**Question: How accurately do I need the distance of closest approach in the Gauss-Mehler scattering sum?**

I compute centre-of-mass deflection angles for phosphorus hitting germanium at 30 keV, with the Lenz-Jensen potential. For impact parameter p and centre-of-mass energy Ec I use

Θ ≈ π − [πp/(N r0)] Σ g(u_j), j = 1…N

u_j = cos[(2j−1)π/(4N)]

g(u) = √{(1−u²) / [1 − V(r0/u)/Ec − p²u²/r0²]}

The turning-point singularity is supposed to cancel exactly. But my r0 comes from a root search that stops at a relative error of 0.0001. Does the cancellation survive that, and can I repair the damage with more nodes?

**Answer**

The cancellation assumes that r0 is the exact root. With a relative error δ in r0, the first correction to the angle is

ΔΘ = 2πN (p/r0) g(1) δ.

It is proportional to N, so in this regime more nodes increase the error. For your collision with p = 0.1 Å and N = 8, it is 0.179 degrees. The remedy is a better root.

**1. Where the assumption enters**

Take a non-relativistic, elastic collision with a target atom initially at rest, p > 0, and a repulsive potential that decreases with r. Define

f(r) = 1 − V(r)/Ec − p²/r².

This function increases with r and has one zero, r0. The deflection is

Θ = π − 2p ∫ dr / [r² √f(r)], from r0 to ∞.

With u = r0/r, so that dr/r² = −du/r0, this becomes

Θ = π − (2p/r0) ∫ du / √f(r0/u), from 0 to 1.

Write the integrand as g(u)/√(1−u²). Near u = 1,

f(r0/u) ≈ κ(1−u), with κ = r0 f′(r0) = 2p²/r0² − r0V′(r0)/Ec.

Since 1−u² ≈ 2(1−u), the ratio inside g is finite:

g(1) = √(2/κ) = 1/√[p²/r0² − r0V′(r0)/(2Ec)].

Extend g evenly to negative u. The Gauss-Chebyshev rule with 2N nodes has equal weights π/(2N), and half of its nodes lie at positive u. This gives your sum.

The step that needs the exact root is f(r0) = 0. Insert ρ = r0(1+δ) instead, and near u = 1 the denominator becomes

f(ρ/u) ≈ κ(1−u+δ).

Its zero has moved away from u = 1, while the zero of 1−u² has stayed there. The two no longer cancel.

**2. The first correction**

Let Θ_N(δ) be the sum evaluated with ρ everywhere, including the prefactor p/ρ. Differentiating at δ = 0 gives

dΘ_N/dδ = [πp/(N r0)] Σ √(1−u_j²) D(u_j),

D(u) = [1 + r f′(r)/(2f(r))] / √f(r), at r = r0/u.

The function D is a total derivative:

D(u) = d/du [u/√f(r0/u)] = d/du [u g(u)/√(1−u²)].

Now split g(u) into g(1) and the remainder g(u) − g(1). Because the derivative of u/√(1−u²) is (1−u²)^(−3/2),

D(u) = g(1)(1−u²)^(−3/2) + k′(u),

k(u) = u[g(u) − g(1)]/√(1−u²).

The two parts contribute as follows.

*The remainder.* Its contribution is (2p/r0) times the Gauss-Mehler sum for the integral of k′ from 0 to 1. That integral equals k(1) − k(0). At u = 0 the factor u makes k vanish. At u = 1 the numerator vanishes like 1−u and the denominator like √(1−u), so k vanishes there too. The remainder therefore contributes quadrature error alone.

*The singular part.* This needs the sum of 1/(1−u_j²) over the N positive nodes. All 2N nodes are zeros of the Chebyshev polynomial T of degree 2N, so

Σ 1/(1−u_j) over all 2N nodes = T′(1)/T(1) = (2N)².

The value of T′(1) follows from T(cos θ) = cos(2Nθ). Pairing u_j with −u_j gives 2/(1−u_j²) per pair. Hence

Σ 1/(1−u_j²) = 2N², j = 1…N.

Putting the parts together, up to quadrature error in the coefficient,

**ΔΘ = 2πN (p/r0) g(1) δ + O(δ²).**

A trial radius that is too large makes the deflection too large. Inserting g(1) also gives

(p/r0) g(1) = 1/√[1 − r0³V′(r0)/(2Ec p²)] < 1,

because V′ is negative. To first order, then, |ΔΘ| < 2πN|δ| for every impact parameter p > 0.

The expansion requires |δ| to be small compared with 1−u_1, the gap between the turning point and its nearest node. For large N this gap is π²/(32N²), so the condition is that N²|δ| be small.

**3. Your collision in numbers**

The model potential is

V(r) = Z1Z2e² φ(r/a)/(4πε₀r),

with Z1 = 15, Z2 = 32 and the screening length taken as

a = ½(3π/4)^(2/3) a₀ / √(Z1^(2/3) + Z2^(2/3)),

where a₀ is the Bohr radius. The Lenz-Jensen screening function is represented by

φ = (1 + q + c2 q² + c3 q³ + c4 q⁴) e^(−q), q = √(c1 r/a),

with assumed coefficients c1 = 9.67, c2 = 0.3344, c3 = 0.0485 and c4 = 0.002647. As u → 0, the exponential makes V(r0/u) and all its derivatives vanish, so the even extension of g is smooth there.

With masses M1 = 30.974 amu and M2 = 72.63 amu, the centre-of-mass energy is Ec = E M2/(M1+M2) = 21.0 keV. At p = 0.1 Å the model gives:

• a = 0.117 Å
• r0 = 0.1624 Å
• g(1) = 1.011
• (p/r0) g(1) = 0.622
• Θ = 69.45 degrees, from the sum with N = 8 and the converged root

Direct numerical integration over r differs from that angle by 2.1 × 10⁻⁴ degrees. This is the quadrature error at N = 8, and it is smaller than the root-error correction of 0.179 degrees.

The angular error carries over to the energy given to the germanium atom. Conservation of energy and momentum gives

T = Tmax sin²(Θ/2), Tmax = 4M1M2E/(M1+M2)²,

so the first-order change is ΔT = ½Tmax sin Θ ΔΘ. Here that is 36.8 eV of extra recoil energy, created by the root search alone.

**4. Why more nodes do not rescue it**

Here is the shift caused by δ = +0.0001: first from evaluating the sum with both radii, then from the linear formula.

N = 4: 0.0893 degrees; formula 0.0896 degrees
N = 8: 0.177 degrees; formula 0.179 degrees
N = 16: 0.341 degrees; formula 0.358 degrees
N = 32: 0.601 degrees; formula 0.717 degrees
N = 64: 0.859 degrees; formula 1.43 degrees

The evaluated shift grows at every step of this list, but it falls below the straight line once N²δ is no longer small. Its limit can be derived as well. For fixed δ > 0 and N → ∞, the sum becomes the scattering integral started at ρ. The stretch from r0 to ρ is missing, and the angle is too large by

2p ∫ dr/[r²√f(r)], from r0 to ρ.

On this short stretch f(r) ≈ κ(r−r0)/r0. The leading term is therefore

ΔΘ(N → ∞) = 4(p/r0)√(δ/κ) = 2√2 (p/r0) g(1) √δ.

For your collision this is 1.01 degrees. The linear formula reaches this value at N = √2/(π√δ), which is about 45 nodes for your δ. Adding nodes thus takes you from an error linear in δ to one proportional to √δ.

The plot below shows the shifts listed above against N, for p = 0.1 Å, E = 30 keV and δ = +0.0001, together with the linear formula and the limit for N → ∞. The evaluated shifts start out along the straight line, then bend away from it and stay below the limit.

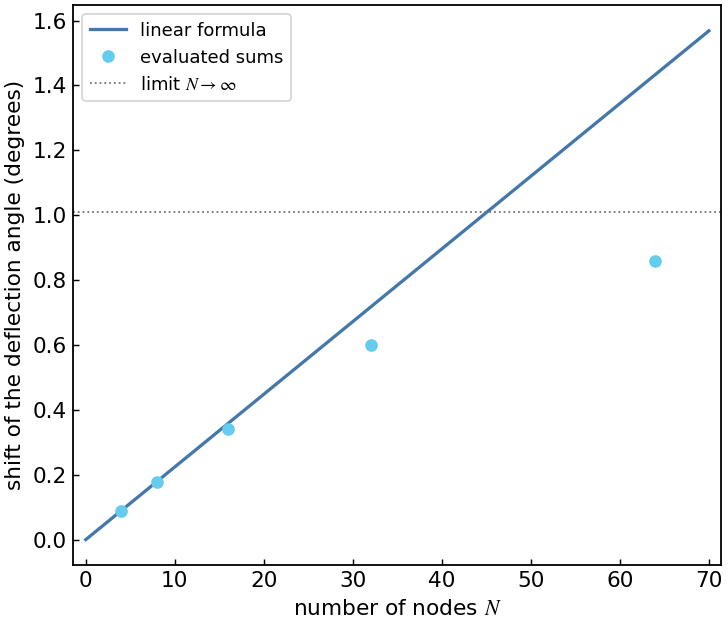

The other sign of δ fails differently. If ρ is smaller than r0, the smallest radius sampled is ρ/u_1. It must exceed r0 for the square root to stay real, which requires

1 + δ > cos[π/(4N)].

With δ = −0.0001, the sum at N = 64 violates this condition, and its first term becomes imaginary.

**5. What to change in the code**

Choose the root tolerance from the angular tolerance η and the number of nodes:

|δ| ≤ η/(2πN).

By the bound in section 2, this keeps the first-order error below η for every p > 0. For η = 0.001 rad and N = 8, it asks for |δ| ≤ 2.0 × 10⁻⁵.

One Newton step from your present radius is enough to meet that:

ρ_new = ρ − f(ρ)/f′(ρ).

Expanding f about r0 shows that the new relative error is

δ_new ≈ [r0 f″(r0)/(2f′(r0))] δ²,

so the error linear in δ is gone. In your collision, the linear formula with δ_new in place of δ gives a remaining shift of magnitude 2.5 × 10⁻⁵ degrees at N = 8, less than a thousandth of the original correction. Polish the root first, then choose N for the quadrature error.